# Comments on the singlet gap of a four-dot plaquette

**The statement under comment.** Four holes occupy a 2 by 2 germanium array, one per dot, and the dots are numbered 1, 2, 3, 4 around the square. In the model each hole is a spin one-half and exchange is isotropic:

$$H=J_1(\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4)+J_2(\mathbf S_2\cdot\mathbf S_3+\mathbf S_4\cdot\mathbf S_1).$$

The spin operators are dimensionless, and positive $J$ is antiferromagnetic. The two states of total spin zero have energies

$$E_\pm=-\frac{J_1+J_2}{2}\pm\sqrt{J_1^2+J_2^2-J_1J_2}.$$

A superposition of them oscillates at

$$f=\frac{E_+-E_-}{h}=\frac2h\sqrt{J_1^2+J_2^2-J_1J_2}.$$

At fixed sum $J_1+J_2=2J$ this frequency is smallest at $J_1=J_2=J$, where $f=2J/h$.

**The question.** The array starts at $J_1/h=J_2/h=$ 20 MHz, so $f=$ 40.00 MHz. Which way, and how far, does $f$ move when

- (a) both couplings rise by 2 MHz (times $h$);
- (b) $J_1$ alone rises by that amount;
- (c) the bond between dots 1 and 2 alone rises by that amount;
- (d) $J_1$ rises and $J_2$ falls by that amount;
- (e) $J_2$ is lowered to half its value, and then to zero;
- (f) a diagonal exchange is added, with an assumed strength of 1 MHz;
- (g) the same Zeeman field is applied to all four spins?

Comments 1 to 4 supply the steps behind the statement. Comment 5 prepares a table of slopes. Comments 6 to 11 answer the question, by reasoning first and by calculation second.

## The steps behind the statement

**1. On "the two states of total spin zero".** Combine dots 1 and 2 into a pair of spin 0 or 1, and dots 3 and 4 likewise. Total spin zero requires the two pair spins to be equal. This leaves two states: $|ss\rangle$, with both pairs in singlets, and $|tt\rangle$, with two pair triplets combined to total spin zero. Since $H$ is a sum of scalar products, it commutes with the total spin, and these two states form a closed problem.

Write $A=\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4$, $B=\mathbf S_2\cdot\mathbf S_3+\mathbf S_4\cdot\mathbf S_1$ and, for the diagonals, $C=\mathbf S_1\cdot\mathbf S_3+\mathbf S_2\cdot\mathbf S_4$. Squaring the total spin gives

$$\mathbf S_{\rm tot}^2=3+2(A+B+C),$$

so that $A+B+C=-\tfrac32$ on the singlets. This sum rule does much of the work below.

**2. On the square root.** A pair has $\mathbf S_i\cdot\mathbf S_j=-\tfrac34$ in its singlet and $+\tfrac14$ in its triplet. Hence $A$ is diagonal, with entries $-\tfrac32$ for $|ss\rangle$ and $\tfrac12$ for $|tt\rangle$.

The entries of $B$ follow without writing out a state:

- $\langle ss|B|ss\rangle=0$, because one spin operator acting on a pair singlet turns it into a triplet.
- Interchanging dots 1 and 2 turns $B$ into $C$ and leaves $|tt\rangle$ unchanged. So $B$ and $C$ have equal expectation values in $|tt\rangle$, and the sum rule gives $2\langle tt|B|tt\rangle=-\tfrac32-\tfrac12$, that is, $\langle tt|B|tt\rangle=-1$.
- $B$ is $A$ with the dots relabelled, so its eigenvalues are also $-\tfrac32$ and $\tfrac12$. Their product $-\tfrac34$ is the determinant, which fixes the squared off-diagonal entry at $\tfrac34$. The phase of $|tt\rangle$ is chosen to make this entry positive.

In the order $|ss\rangle,|tt\rangle$ the Hamiltonian is therefore

$$H=\begin{pmatrix}-\tfrac32J_1&\tfrac{\sqrt3}{2}J_2\\[2pt]\tfrac{\sqrt3}{2}J_2&\tfrac12J_1-J_2\end{pmatrix}.$$

The mean of the diagonal is $-(J_1+J_2)/2$. Half the difference of the diagonal entries is $J_1-J_2/2$. With $\Omega$ for half the gap,

$$\Omega^2=\left(J_1-\tfrac12J_2\right)^2+\tfrac34J_2^2=J_1^2+J_2^2-J_1J_2 .$$

**3. On "oscillates at the gap divided by $h$".** Prepare $|ss\rangle$ and switch on $H$. The two-level problem of comment 2 gives the probability of finding $|ss\rangle$ again:

$$P(t)=1-D\,\sin^2\!\left(\frac{\Omega t}{\hbar}\right),\qquad D=\frac{3J_2^2}{4\Omega^2}.$$

The squared sine repeats when $\Omega t/\hbar$ advances by $\pi$. The frequency is thus $2\Omega/h$, the whole gap and not half of it. At the starting point $\Omega=J$, which gives $2J/h=$ 40.00 MHz, a period of 25.0 ns and a depth $D=\tfrac34$.

A second convention for exchange writes $\mathbf S_i\cdot\mathbf S_j-\tfrac14$ on each bond. It lowers both levels by $(J_1+J_2)/2$ and leaves $f$ and $P(t)$ unchanged.

**4. On "at fixed sum".** The condition belongs to the word "smallest". Put $J_1=J+d$ and $J_2=J-d$. Then

$$\Omega^2=(J_1+J_2)^2-3J_1J_2=4J^2-3(J^2-d^2)=J^2+3d^2,$$

which is smallest at $d=0$. If $J_1$ is held fixed instead of the sum, the minimum lies elsewhere, as comment 9 shows.

## The responses

**5. A table of slopes, before any change is made.** The first-order shift of a level per unit change of a coupling equals the expectation value of the operator that multiplies this coupling. At $J_1=J_2=J$ these values follow from symmetry.

Here $H=J(A+B)=J(-\tfrac32-C)$, so the singlets are eigenstates of $C$. The lower one has $C=\tfrac12$, with both diagonal pairs in triplets. The upper one has $C=-\tfrac32$, with both diagonal pairs in singlets. A quarter turn of the square interchanges $A$ and $B$ and maps each of these non-degenerate states to itself up to a phase, so $\langle A\rangle=\langle B\rangle$. The sum rule supplies the rest.

| State | $\langle A\rangle$ | $\langle B\rangle$ | $\langle C\rangle$ |
|---|---:|---:|---:|
| Upper singlet | $0$ | $0$ | $-\tfrac32$ |
| Lower singlet | $-1$ | $-1$ | $\tfrac12$ |
| Slope of the gap | $+1$ | $+1$ | $-2$ |

The last row is the upper row minus the lower row. It gives the first-order change of the gap, per unit change of coupling, for small changes of $J_1$, $J_2$ and the diagonal coupling. Its entries add to zero, as they must: adding the same coupling to all six pairs shifts both singlets equally.

**6. Change (a): both couplings rise.**

*Reasoning.* The slopes for $J_1$ and $J_2$ add to $+2$. The frequency rises by twice the common change. Equal couplings set one energy scale, so this proportionality holds for a common change of any size that keeps $J$ positive.

*Calculation.* With $J/h$ raised to 22 MHz, $f=2J/h=$ 44.00 MHz. The shift is $+$4.00 MHz.

**7. Changes (b) and (c): one coupling, or one bond.**

*Reasoning for (b).* The slope is $+1$, so $f$ rises by about the change in $J_1/h$, half the response of case (a).

*Calculation for (b).* With $J_1=J+\delta$ and $J_2=J$,

$$hf=2\sqrt{J^2+J\delta+\delta^2}=2J+\delta+\frac{3\delta^2}{4J}+\dots$$

The root gives $f=$ 42.14 MHz, a shift of $+$2.14 MHz. The positive quadratic term accounts for the excess over the linear estimate of 2 MHz.

*Reasoning for (c).* Changing one bond breaks the equality of the two $J_1$ bonds, yet no new formula is needed. On a state of total spin zero, $\mathbf S_1+\mathbf S_2=-(\mathbf S_3+\mathbf S_4)$. Squaring both sides shows that $\mathbf S_1\cdot\mathbf S_2$ and $\mathbf S_3\cdot\mathbf S_4$ act identically there. The singlets therefore respond to the average of the two opposite bonds, and the slope is $+\tfrac12$ per bond.

*Calculation for (c).* Replace $J_1$ by $J+\delta/2$. The result is $f=$ 41.04 MHz, a shift of $+$1.04 MHz. The same argument shows that raising one $J_1$ bond and lowering the opposite one by the same amount leaves $f$ unchanged.

**8. Change (d): an imbalance at fixed sum.**

*Reasoning.* The slopes $+1$ and $-1$ cancel, so there is no linear response. The perturbation $d(A-B)$ has zero expectation value in both singlets and acts by coupling them. Coupling two levels pushes them apart. Hence $f$ rises, by an amount quadratic in $d$ and the same for either sign of $d$.

*Calculation.* Comment 4 gives

$$hf=2\sqrt{J^2+3d^2}=2J+\frac{3d^2}{J}+\dots$$

For $d/h=$ 2 MHz the root is $f=$ 40.60 MHz, a shift of $+$0.60 MHz.

*The sign of the imbalance.* The frequency cannot reveal it, but the depth $D$ can. In the matrix of comment 2, $J_2$ supplies the coupling between $|ss\rangle$ and $|tt\rangle$, while $J_1-J_2/2$ supplies the detuning. Positive $d$ weakens the first and strengthens the second, so the oscillation becomes shallower. Explicitly,

$$D=\frac{3(J-d)^2}{4(J^2+3d^2)}=\frac34\left(1-\frac{2d}{J}+\dots\right).$$

The depth falls from $\tfrac34$ to 0.590 for the imbalance in (d), and rises to 0.881 for the opposite one. Both cases share the same frequency.

**9. Change (e): $J_2$ is lowered at fixed $J_1$.**

*Reasoning.* The slope $+1$ means that $f$ first falls as $J_2$ is reduced. At $J_2=0$ there are two isolated pairs. The states $|ss\rangle$ and $|tt\rangle$ then differ by the singlet-triplet splitting $J_1$ of each pair, in total $2J_1$. This equals the starting gap. A continuous gap that first falls and then returns to its starting value has a minimum in between.

*Calculation.* At fixed $J_1$,

$$\frac{\partial\Omega^2}{\partial J_2}=2J_2-J_1=0\quad\Rightarrow\quad J_2=\frac{J_1}{2},\qquad hf=\sqrt3\,J_1 .$$

Halving $J_2$ therefore reaches the minimum of this path: $f=$ 34.64 MHz, a shift of -5.36 MHz. Removing $J_2$ altogether brings the gap back to 40.00 MHz, with zero net shift.

The two equal gaps at the ends of the path give different signals. The depth is $\tfrac34$ at the start, 0.25 at half coupling and zero at $J_2=0$, where $|ss\rangle$ is an eigenstate. A gap at the last point exists, but $P(t)$ stays at one.

This minimum does not contradict the one at equal couplings. Along the present path the sum $J_1+J_2$ changes, and lowering it reduces the gap to first order, while the imbalance starts at second order.

$J_2/h$ is varied in the plot from 0 to 40 MHz, once with $J_1/h$ fixed at 20 MHz and once with the sum $(J_1+J_2)/h$ fixed at 40 MHz. At the starting point the two curves cross: the fixed-sum curve has its minimum there, while the fixed-$J_1$ curve has a positive slope. The latter has its minimum at half the starting coupling and returns to the starting frequency at $J_2=0$.

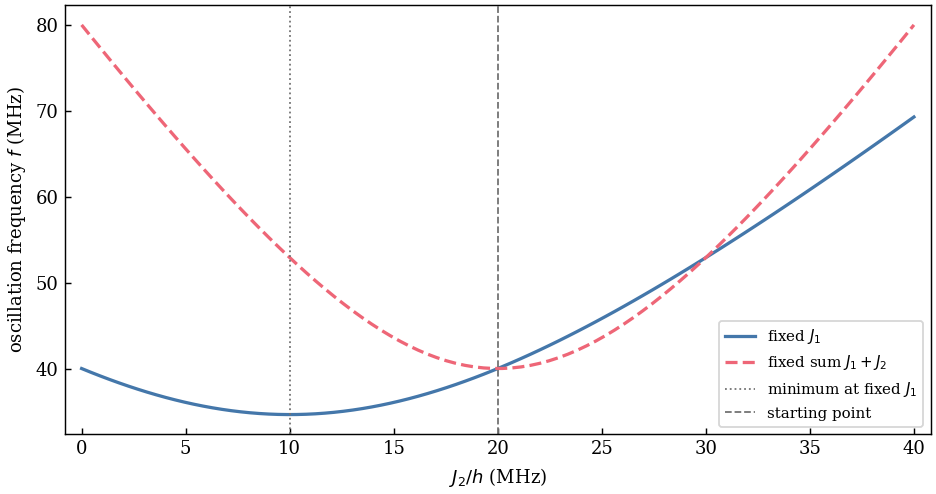

**10. Change (f): exchange across the diagonals.**

*Reasoning.* The slope for $C$ is $-2$. Positive diagonal exchange raises the lower singlet, whose diagonal pairs are triplets, and lowers the upper one, whose diagonal pairs are singlets. The frequency falls by twice the added coupling.

*Calculation.* Add $J_3C$ to $H$. By the interchange of dots 1 and 2 in comment 2, $C$ has the same diagonal entries as $B$ and the opposite off-diagonal entry. Half the gap becomes

$$\Omega=\sqrt{J_1^2+J_2^2+J_3^2-J_1J_2-J_2J_3-J_3J_1},$$

and for $J_1=J_2=J$ this is $|J-J_3|$. With the assumed $J_3/h=$ 1 MHz, $f=$ 38.00 MHz, a shift of -2.00 MHz. At $J_3=J$ all six pairs are coupled equally, the sum rule makes $H$ a constant on the singlets, and the gap closes.

**11. Change (g): a common Zeeman field.**

*Reasoning.* A field that acts identically on the four spins couples to their total spin, which vanishes in both singlets. Neither level moves.

*Calculation.* The added term is $\mathbf b\cdot(\mathbf S_1+\mathbf S_2+\mathbf S_3+\mathbf S_4)$, with one energy vector $\mathbf b$ for all dots. It gives zero on $|ss\rangle$ and on $|tt\rangle$. With the exchange couplings held fixed, the shift of $f$ is zero for any strength or direction of $\mathbf b$.

## The answers together

| Change from the starting point | Response of $hf$ (leading order in $\delta$, $d$, $J_3$) | New $f$ (MHz) | Shift (MHz) |
|---|---|---:|---:|
| (a) $J_1$ and $J_2$ up by $\delta$ | $+2\delta$ | 44.00 | 4.00 |
| (b) $J_1$ up by $\delta$ | $+\delta$ | 42.14 | 2.14 |
| (c) one bond up by $\delta$ | $+\delta/2$ | 41.04 | 1.04 |
| (d) $J_1$ up, $J_2$ down by $d$ | $+3d^2/J$ | 40.60 | 0.60 |
| (e) $J_2$ halved | falls; finite change | 34.64 | -5.36 |
| (e) $J_2$ removed | returns to $2J_1$ | 40.00 | 0 |
| (f) diagonal $J_3$ added | $-2J_3$ | 38.00 | -2.00 |
| (g) common Zeeman field | zero | 40.00 | 0 |

These results use four spins one-half, isotropic exchange and, in (g), identical Zeeman terms. Under these premises, the slopes $+1$, $+1$ and $-2$ fix the first-order response at the symmetric point, and the square root supplies the finite changes.